## Supply drop between back-side taps: a wrong attempt and its repair

A row of cells lies between a buried power rail and an identical ground rail. Each is infinitely long, has resistance $r$ per length, and is joined to its back-side plane by taps of resistance $R_v$ at $x=0,\pm p,\pm2p,\dots$ The planes are equipotentials at $V_0$ and $0$. The cells pass a steady, uniform current $j$ per length from power to ground, independent of their voltage. We seek the largest loss $\Delta=V_0-\min U$ of the cell voltage $U(x)$. Rail currents count positive along $+x$, and $0\le x\le p$.

### The wrong attempt

The following argument is wrong. By periodicity each tap carries $jp$, and by symmetry the rail current vanishes at $p/2$. On the power rail, $I_P'=-j$ then gives $I_P=j(p/2-x)$. Integrating Ohm's law, $V_P'=-rI_P$, from $V_P(0)=V_0-R_vjp$ yields

$$V_P=V_0-d(x),\qquad d(x)=R_vjp+\tfrac12 rj\,x(p-x).\tag{1}$$

Take this as the cell voltage:

$$U=V_P\qquad\text{(wrong)}.\tag{2}$$

Since $d$ peaks midway between taps,

$$\Delta_{\rm wrong}=\frac{rjp^2}{8}+R_vjp\qquad\text{(wrong)}.\tag{3}$$

### The symptom

Energy is not conserved. The source delivers $V_0jp$ per period. The power rail and its tap dissipate

$$Q=R_v(jp)^2+\int_0^p rI_P^2\,dx=R_vj^2p^2+\frac{rj^2p^3}{12}.$$

The same current returns through the identical ground rail and tap, which dissipate another $Q$. Equation (1) gives $j\int_0^p d(x)\,dx=Q$, so by (2) the cells absorb $V_0jp-Q$. Cells and conductors together would consume $V_0jp+Q$, more than the source supplies.

### The faulty line

Equation (1) is correct, and (3) is the worst drop of the power rail alone. The fault is (2): a cell sees the difference $U=V_P-V_G$ between its two rails. Equation (2) sets the ground-rail potential $V_G$ to zero everywhere, leaving no voltage to drive the return current through $r$ and $R_v$.

### The mended derivation

The ground rail collects current, so $I_G'=+j$ and $I_G=j(x-p/2)$. Its tap discharges $jp$ into the ground plane, so $V_G(0)=R_vjp$. Integrating $V_G'=-rI_G$ gives $V_G=d(x)$: the ground rail rises as far as the power rail falls. Hence $U=V_0-2d(x)$, and the worst loss, at $x=p/2$, is

$$\boxed{\Delta=\frac{rjp^2}{4}+2R_vjp.}\tag{4}$$

The cells now absorb $V_0jp-2Q$, and the energy balance closes.

### Size of the error

Take model buried rails with an assumed $r$ = 100 Ω/µm, tapped every 1 µm. Assume for this model $R_v$ = 20 Ω, $j$ = 0.2 mA/µm and $V_0$ = 0.7 V.

| Quantity | Wrong | Mended |
|---|---|---|
| Loss along the rails (mV) | 2.5 | 5.0 |
| Loss in the taps (mV) | 4.0 | 8.0 |
| Worst loss (mV) | 6.5 | 13.0 |
| Lowest cell voltage (mV) | 693.5 | 687.0 |

The attempt misses 6.5 mV, half the true loss, and its energy balance is off by 1.13 µW per period. Against an assumed budget $B$ = 10 mV, it passes a layout that fails. Setting $\Delta=B$ in (4) gives the largest admissible pitch,

$$p_{\max}=\frac4r\left(\sqrt{R_v^2+\frac{rB}{4j}}-R_v\right),$$

which is 0.825 µm, whereas (3) would allow 1.35 µm.

The mended curve lies twice as high as the wrong one at every pitch, so it reaches the budget $B$ first. Both show the worst loss against the tap pitch $p$, with $r$ = 100 Ω/µm, $R_v$ = 20 Ω and $j$ = 0.2 mA/µm held fixed. Every pitch between the two crossings, including the model's 1 µm, passes by (3) but fails by (4).

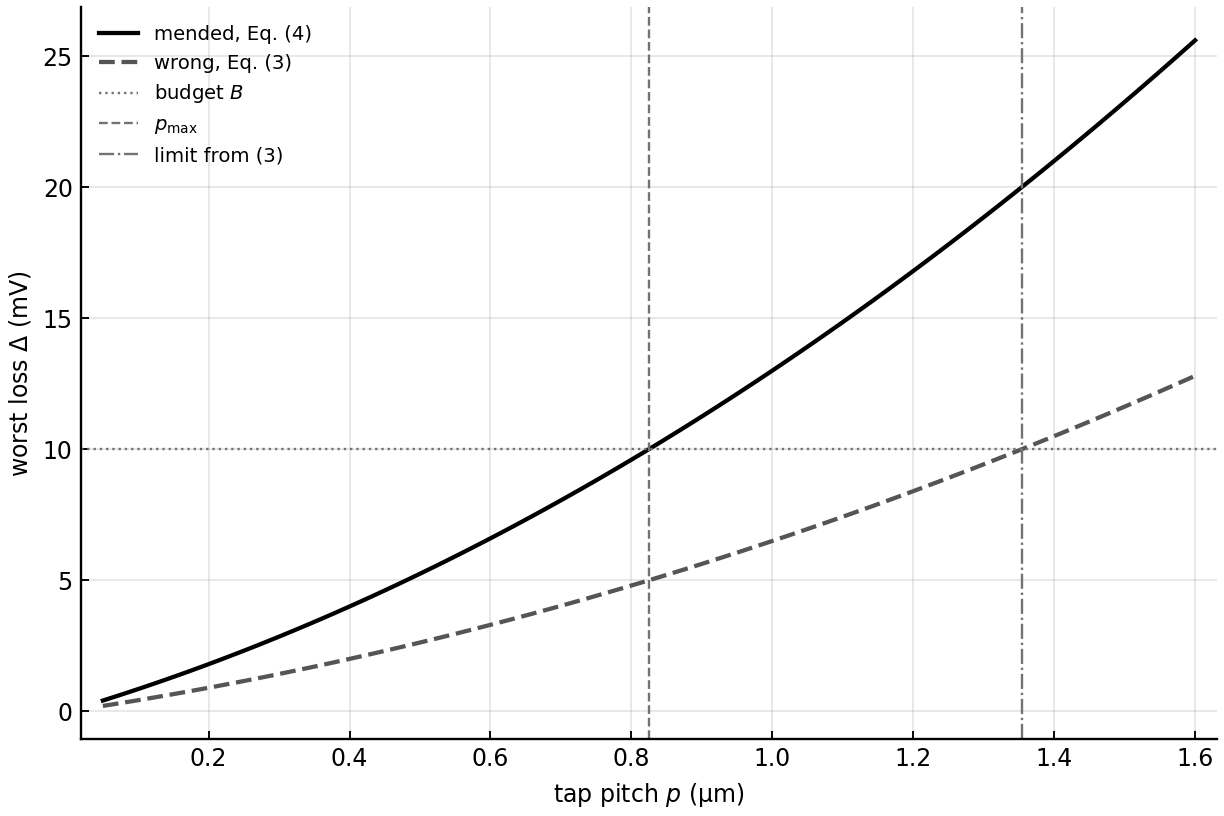

